# Prediction: the same test in single precision

A thin solid cylinder of radius $R$ can lower its surface energy by rippling, if the ripple is long enough. For a static ripple of amplitude $\varepsilon$ and wavenumber $k$ at fixed volume, the change of area per length, in units of $\pi\varepsilon^2/(2R)$, tends to $q^2-1$ for small $\varepsilon$, where $q=kR$. At $q=0.7$ this coefficient is $-0.51$, and the minus sign means that the ripple pays.

A program can check this by computing the rippled area numerically, subtracting the area of the smooth cylinder and dividing by $\varepsilon^2$. The user has to choose $\varepsilon$. The figure shows what that choice costs in double precision, for plain subtraction and for an algebraically equal formula in which the small difference is worked out before any number is inserted.

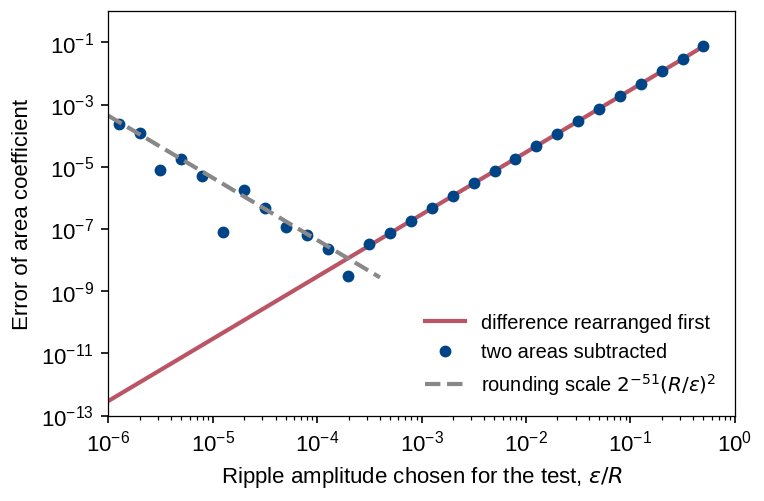

## What sets the two slopes

On the right, the blue points follow the red line, which rises two decades for each decade of amplitude. This error belongs to the ripple, not to the computer: the next term in the area is of order $\varepsilon^4$, and division by $\varepsilon^2$ leaves an error $c\,(\varepsilon/R)^2$. Reading the red line at $\varepsilon/R=10^{-2}$ gives $c\approx0.3$.

On the left, the points scatter about a line of the opposite slope. In units of the smooth area, the rippled area is a number just below 1, where double-precision numbers are spaced by $2^{-53}$. The coefficient is four times the difference from 1, divided by $(\varepsilon/R)^2$. The dashed line is therefore the smallest step by which the subtracted result can change. Points far beneath it are lucky roundings, not better choices of amplitude.

Now change one thing: do all the arithmetic in single precision, and keep only the reference value $q^2-1$ exact. The spacing just below 1 becomes $2^{-24}$. What follows is a prediction from the drawn lines, not the result of a run.

## What should move, and how far

**The dashed line rises by a factor $2^{29}$**, almost nine decades, with its slope unchanged. The right-hand part of the red line stays where it is, since the ripple's own $\varepsilon^4$ term knows nothing about the number format.

**The crossing slides up along the red line.** With $u$ for the spacing below 1, the two errors balance when

$$c\left(\frac{\varepsilon}{R}\right)^2=4u\left(\frac{R}{\varepsilon}\right)^2
\quad\Rightarrow\quad
\frac{\varepsilon}{R}=\left(\frac{4u}{c}\right)^{1/4}.$$

The best amplitude grows only as the fourth root of the spacing, by $2^{29/4}\approx150$. Take the crossing in the figure, move it right by that factor, and it lands near $\varepsilon/R=0.03$. The error to expect there can be read from the red line as already drawn. Set against 0.51, it leaves about three significant digits.

Of the blue points now on the rising branch, only the last six or seven should remain there. An amplitude of $10^{-3}$, comfortably safe in the figure, would become a poor choice.

**The far left should split into two groups.** The new dashed line reaches the size of the coefficient itself when

$$\frac{2^{-22}}{(\varepsilon/R)^2}=0.51
\quad\Rightarrow\quad
\frac{\varepsilon}{R}\approx7\times10^{-4}.$$

Well below this amplitude, one step of the arithmetic is larger than the whole answer. If the computed area rounds to exactly 1, the coefficient is zero and the error is 0.51, whatever the amplitude. If it misses 1 by one or more steps, the error lies on or above the dashed line, which climbs to about $2\times10^5$ at the left edge. The space between this plateau and the line should be empty. How many points fall in each group depends on the order in which the area is summed, which the slopes cannot tell. Double precision has the same plateau, but it begins near $\varepsilon/R=3\times10^{-8}$, outside the frame.

**The red line should acquire a floor.** Rearranging avoids the subtraction of nearly equal areas, for instance by writing

$$\sqrt{1+s^2}-1=\frac{s^2}{1+\sqrt{1+s^2}},$$

where $s$ is the local slope of the surface. The factor $\varepsilon^2$ can then be cancelled by hand. Ordinary rounding remains, with errors of order $10^{-7}$ or somewhat less in single precision. The line should run straight down to about that level, turn ragged, and then become flat, because at still smaller amplitudes the square roots all round to 1 and the formula returns the same number every time.

Find where the drawn red line passes $10^{-7}$, and compare that amplitude with the one at which subtraction loses the whole answer. They nearly coincide, and for a reason: both scale as $\sqrt u$. Around the amplitude where the subtracted result has no reliable digit left, the rearranged one is approaching the full accuracy of the format.

A single-precision run would test the prediction most sharply at two places: the turning point of the blue points near 0.03, and the empty space above the plateau at 0.51.